\section*{Appendix: Closing a curvature gap with an axial magnetic field}

\subsection*{Conventions and premises}

A nanotube channel of diameter $d$ has its axis along $z$. A uniform magnetic field $B$ points along the axis and threads the cross section with the flux
\begin{equation}
\phi=\frac{\pi d^2}{4}B,\qquad f=\frac{\phi}{\phi_0},\qquad \phi_0=\frac{h}{e}.
\label{flux}
\end{equation}
Here $e>0$, and the electron charge is $-e$. The coordinate around the circumference increases in the right-handed sense about $+z$. Valleys are labelled by $\tau=+1$ for $K$ and $\tau=-1$ for $K'$. The axial wave number $k$ is measured from the valley centre.

The premises are independent electrons, a linear band with velocity $v$ in each valley, and a tube that is uniform along its axis. Spin is left out of the Hamiltonian. Curvature enters as a shift of the transverse wave number that does not depend on $B$ and has opposite signs in the two valleys, as time reversal requires. Energies are measured from the centre of the gap.

\subsection*{The transverse wave number}

The full wave function is a Bloch factor at the valley centre multiplied by an envelope $e^{iqx}$, where $x$ runs around the circumference $\pi d$. One turn multiplies the Bloch factor by $e^{2\pi i\tau\nu/3}$, with $\nu=0$ for a metallic tube and $\nu=\pm1$ for a semiconducting tube. The full wave function is single valued when
\begin{equation}
\pi d\,q+\frac{2\pi\tau\nu}{3}=2\pi j,
\qquad
q=\frac{2}{d}\left(j-\frac{\tau\nu}{3}\right),
\label{boundary}
\end{equation}
with integer $j$.

In the symmetric gauge the vector potential on the wall is $A=Bd/4$ along the circumference. An electron of charge $-e$ has kinetic momentum $\hbar q+eA$, so the field adds
\begin{equation}
\frac{eA}{\hbar}=\frac{eBd}{4\hbar}=\frac{2}{d}\,\frac{\phi}{\phi_0}
\label{shift}
\end{equation}
to the transverse wave number. Without curvature the result is
\begin{equation}
\kappa=\frac{2}{d}\left(j-\frac{\tau\nu}{3}+\frac{\phi}{\phi_0}\right).
\label{kappa}
\end{equation}

For a nominally metallic tube, $\nu=0$, let the gap at zero field be $E_0=2\Delta$, caused by curvature. The valley names are chosen so that the curvature shift is $-\tau\Delta/(\hbar v)$ with $\Delta>0$. The mode $j=0$ then has
\begin{equation}
\kappa_\tau=\frac{2}{d}\left(f-\tau f_*\right),
\qquad
f_*=\frac{\Delta d}{2\hbar v}=\frac{E_0d}{4\hbar v}.
\label{curvature}
\end{equation}
The number $f_*$ is the curvature shift expressed as a fraction of a flux quantum. Equation \eqref{kappa} with $j=0$ and $\nu=1$ has the same form with $f_*=1/3$.

\subsection*{The four-state model}

One transverse mode, two sublattices and two valleys give four basis states at each $k$. With the sublattice phases chosen so that the chiral angle drops out, the block of valley $\tau$ is
\begin{equation}
H_\tau=\hbar v\left(\tau\kappa_\tau\sigma_x+k\sigma_y\right),
\label{dirac}
\end{equation}
where the Pauli matrices act on the sublattice pair. Define
\begin{equation}
\mu_{\rm orb}=\frac{evd}{4}.
\label{mu}
\end{equation}
Equations \eqref{shift} and \eqref{curvature} give $\hbar v\kappa_\tau=\mu_{\rm orb}B-\tau\Delta$. Since $\tau^2=1$, the two blocks combine into
\begin{equation}
H=\left(\mu_{\rm orb}B\,\tau_z-\Delta\right)\sigma_x+\hbar v k\,\sigma_y,
\label{model}
\end{equation}
with $\tau_z=\mathrm{diag}(1,-1)$ acting on the valley pair. This is the complete model. Its field term has opposite signs in the two valleys, whereas its curvature term has the same sign in both.

The matrices $\sigma_x$ and $\sigma_y$ anticommute and square to unity. The square of each valley block is therefore a number times the unit matrix, and the energies are
\begin{equation}
E_{\tau,\pm}(k)=\pm\sqrt{\left(\mu_{\rm orb}B-\tau\Delta\right)^2+(\hbar vk)^2}.
\label{energies}
\end{equation}
The minimum distance between the two branches of a valley lies at $k=0$:
\begin{equation}
E_g^{(\tau)}=2\left|\mu_{\rm orb}B-\tau\Delta\right|
=\frac{4\hbar v}{d}\left|f-\tau f_*\right|.
\label{valleygap}
\end{equation}
As $B$ rises from zero, the gap at $K'$ grows, and the gap at $K$ shrinks until it closes at
\begin{equation}
B_*=\frac{\Delta}{\mu_{\rm orb}}=\frac{2E_0}{evd}.
\label{closing}
\end{equation}
Reversing the field exchanges the roles of the valleys. At a given gap $E_0$ and velocity $v$, the closing field varies as $1/d$, while the closing flux, proportional to $B_*d^2$, varies as $d$.

\subsection*{The orbital moment}

The magnetic moment along $+z$ is $-\partial E/\partial B$. The corresponding operator in the model is
\begin{equation}
M=-\frac{\partial H}{\partial B}=-\mu_{\rm orb}\tau_z\sigma_x.
\label{operator}
\end{equation}
Its expectation value in a conduction state follows from the projector $(1+H_\tau/E_{\tau,+})/2$, or from differentiating \eqref{energies}:
\begin{equation}
\langle M\rangle_{\tau,+}
=\mu_{\rm orb}\,
\frac{\tau\Delta-\mu_{\rm orb}B}
{\sqrt{(\mu_{\rm orb}B-\tau\Delta)^2+(\hbar vk)^2}}.
\label{moment}
\end{equation}
The valence state at the same $k$ has the opposite moment. At a band edge, $k=0$, the magnitude is $\mu_{\rm orb}=evd/4$ as long as the gap is open. Below $B_*$ the conduction edge at $K$ has moment $+\mu_{\rm orb}$, so its energy falls as the field rises; the conduction edge at $K'$ has moment $-\mu_{\rm orb}$, so its energy rises.

The same magnitude follows from a current loop. A band-edge state is an eigenstate of $\sigma_x$, and the circumferential velocity operator $\tau v\sigma_x$ has the value $+v$ or $-v$ in it. One electron moving with velocity $+v$ carries the current $-ev/(\pi d)$ around the area $\pi d^2/4$, and the product is $-evd/4$.

At $k=0$ these eigenstates do not depend on $B$. Each energy level is therefore a straight line in $B$, and the two lines of valley $K$ cross at $B_*$. The state that forms the conduction edge below the crossing forms the valence edge above it. The moment of each state is unchanged, whereas the moment of the conduction edge changes sign.

Away from the band edge the moment is smaller. At $B=0$ and $\hbar v|k|=\sqrt3\,\Delta$, equation \eqref{moment} gives $\mu_{\rm orb}/2$ in magnitude. The energy of that state is $2\Delta=E_0$ in magnitude.

\subsection*{Numbers for the model channel}

The gap to be closed is $E_0=10$ meV. The diameter, $d=2$ nm, and the band velocity, $v=800000$ m/s, are assumed parameters of the model. They give $\hbar v=0.527$ eV nm and
\begin{equation}
\mu_{\rm orb}=0.400\ \mathrm{meV/T},
\qquad
B_*=12.5\ \mathrm{T},
\qquad
f_*=0.00950.
\label{numbers}
\end{equation}
One flux quantum through the cross section corresponds to 1320 T. The gap closes at less than one hundredth of this field.

The valley gaps follow from \eqref{valleygap}. The last column gives the moment of the conduction edge at $K$.

\begin{center}
\begin{tabular}{cccc}
\hline
$B$ (T) & gap at $K$ (meV) & gap at $K'$ (meV) & moment at $K$\\
\hline
0 & 10 & 10 & $+\mu_{\rm orb}$\\
5 & 6.00 & 14.0 & $+\mu_{\rm orb}$\\
12.5 & 0 & 20.0 & levels cross\\
20 & 6.00 & 26.0 & $-\mu_{\rm orb}$\\
\hline
\end{tabular}
\end{center}

At the closing field the gap at $K'$ is twice its initial value. The two conduction edges are separated by $2\mu_{\rm orb}B$ up to $B_*$. Beyond it their energies are $\mu_{\rm orb}B-\Delta$ and $\mu_{\rm orb}B+\Delta$, so their separation stays at $E_0$ while the gap reopens. Within the model, the wave number at which the zero-field moment has fallen to one half is $|k|=0.0164$ nm$^{-1}$.

The two band-edge levels of valley $K$ cross at $B_*$, whereas those of valley $K'$ move steadily apart. The figure shows these energies at $k=0$ against the axial field, with $E_0=10$ meV, $d=2$ nm and $v=800000$ m/s held fixed. Beyond the crossing the conduction edges of the two valleys rise in parallel.

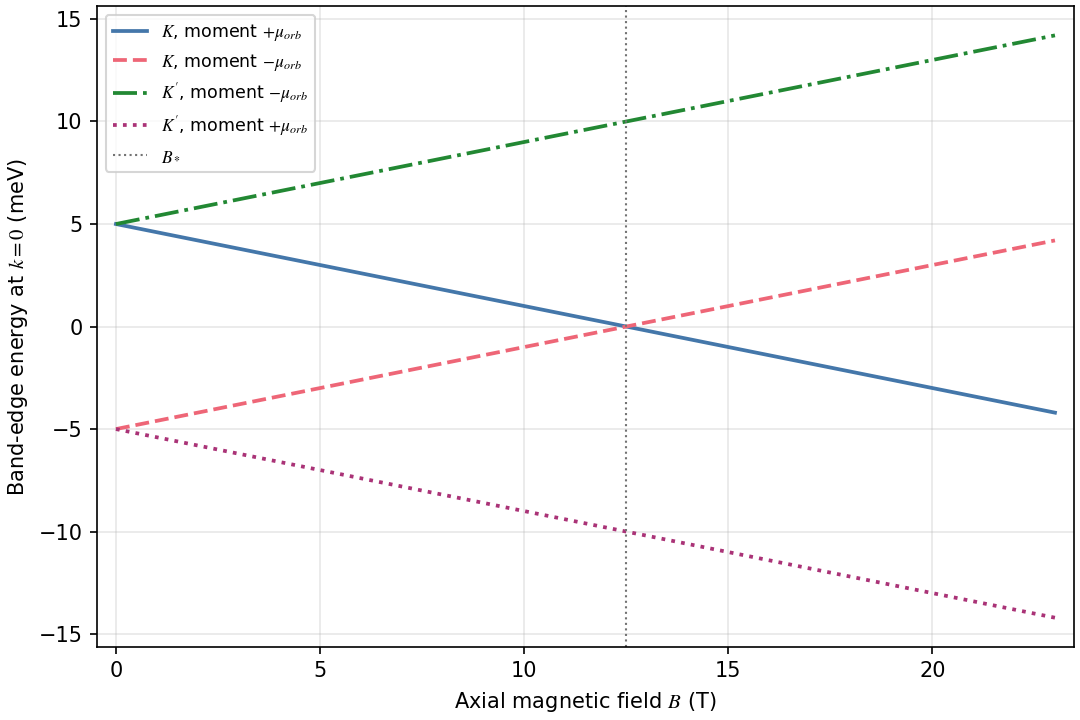

\subsection*{Comparison with the general statement}

The four-state model keeps $j=0$. The full set of transverse modes has
\begin{equation}
\kappa_{j\tau}=\frac{2}{d}\left(j+f-\tau f_*\right),
\label{allmodes}
\end{equation}
and the gap of the tube is $2\hbar v$ times the smallest $|\kappa_{j\tau}|$. Take $0\le f\le1/2$ and $0\le f_*\le1/2$. For $\tau=+1$ the number $f-f_*$ lies between $-1/2$ and $1/2$, so no other integer $j$ gives a smaller magnitude than $j=0$. For $\tau=-1$ the smallest magnitude is the lesser of $f+f_*$ and $1-f-f_*$. The first is at least $|f-f_*|$ because both numbers are nonnegative. The second is at least $|f-f_*|$ because neither $f$ nor $f_*$ exceeds $1/2$. Reversing the flux exchanges the valleys, so
\begin{equation}
E_g=\frac{4\hbar v}{d}\bigl|\,|f|-f_*\bigr|,
\qquad |f|\le\frac12,\quad 0\le f_*\le\frac12.
\label{general}
\end{equation}
The four-state model therefore gives the gap of the full mode set throughout this range. Adding one flux quantum replaces $j$ by $j+1$, so the gap is periodic in $\phi$ with period $\phi_0$.

Three cases follow from \eqref{general}.

\begin{itemize}
\item A metallic tube without a curvature shift has $f_*=0$. Its gap is $E_g=(4\hbar v/d)|\phi/\phi_0|$ up to half a flux quantum, where it reaches $2\hbar v/d$.
\item A semiconducting tube without a curvature shift has $f_*=1/3$. Its gap starts at $4\hbar v/(3d)$, closes in one valley at $\phi_0/3$, and at half a flux quantum has reopened to one half of its initial value.
\item A nominally metallic tube with a curvature gap has $f_*=E_0d/(4\hbar v)$. Its gap closes at $f_*\phi_0$ and then reopens with the slope of the metallic case.
\end{itemize}

In all three cases the magnitude of the slope of the gap is
\begin{equation}
\left|\frac{dE_g}{dB}\right|=2\mu_{\rm orb}=\frac{evd}{2},
\label{slope}
\end{equation}
because the two band edges have opposite moments. For the assumed diameter and velocity, a semiconducting tube has a zero-field gap of 351 meV and closes at 439 T. The ratio of this field to $B_*$ equals the ratio of the two zero-field gaps, since both tubes have the same $\mu_{\rm orb}$.

\subsection*{A twelve-site lattice version}

A small honeycomb lattice shows the same crossing without the linear-band premise. Consider a zigzag tube with $n$ hexagons around its circumference and $n$ divisible by 3. Every site is coupled to one neighbour by an axial bond of strength $t_1$ and to two neighbours by inclined bonds of strength $t_2$. Both strengths are positive and multiply the matrix elements with a minus sign. The case $t_1\ne t_2$ represents the effect of curvature.

At zero axial wave number the unit cell reduces to $2n$ angular positions $\theta_s=\pi s/n$, each with one site $A_s$ and one site $B_s$. The axial bond joins $A_s$ to $B_s$, and the inclined bonds join $A_s$ to $B_{s\pm1}$. The flux gives the matrix elements from $B_{s\pm1}$ to $A_s$ the phases $e^{\pm i\pi f/n}$. A wave $e^{im\theta_s}$ on each sublattice, with integer $m$, reduces the problem to two levels:
\begin{equation}
E_{m,\pm}=\pm\left|t_1+2t_2\cos\frac{\pi(m+f)}{n}\right|.
\label{lattice}
\end{equation}
The modes $m=2n/3$ and $m=4n/3$ have the gaps
\begin{equation}
2\left|t_1-2t_2\cos\left(\frac{\pi}{3}-\tau\frac{\pi f}{n}\right)\right|,
\qquad \tau=+1,-1,
\label{latticegap}
\end{equation}
in that order. At zero flux both gaps equal $2|t_1-t_2|$, so $\Delta=t_1-t_2$ for $t_1>t_2$. When also $t_1\le2t_2$, the gap with $\tau=+1$ vanishes at
\begin{equation}
f_*^{\rm lat}=n\left[\frac13-\frac1\pi\arccos\frac{t_1}{2t_2}\right].
\label{latticeclosing}
\end{equation}

The smallest case, $n=3$, has twelve sites. With an assumed ratio $t_1/t_2=1.1$ and a trial flux $f=0.2$, diagonalising the twelve-site matrix gives a central gap of 0.477 in units of $t_2$, in agreement with \eqref{latticegap} for $\tau=+1$. The central gap vanishes at $f_*^{\rm lat}=0.0561$.

The linear model is recovered for a large circumference. Let $a$ be the honeycomb lattice constant, so that $d=na/\pi$, and let $\hbar v=\sqrt3\,at_2/2$. Expanding \eqref{latticegap} to first order in $1/n$ at fixed $f$ and fixed $n(t_1-t_2)/t_2$ gives
\begin{equation}
2\left|\Delta-\tau\frac{\sqrt3\,\pi t_2}{n}f\right|
=\frac{4\hbar v}{d}\left|f-\tau f_*\right|,
\qquad
f_*=\frac{n(t_1-t_2)}{\sqrt3\,\pi t_2}.
\label{limit}
\end{equation}
This is \eqref{valleygap}. For the twelve-site parameters the linear formula places the closing at $f_*=0.0551$, compared with the lattice value 0.0561. In both models the curvature gap closes when the flux shifts one allowed transverse wave number onto the point where the two bands touch.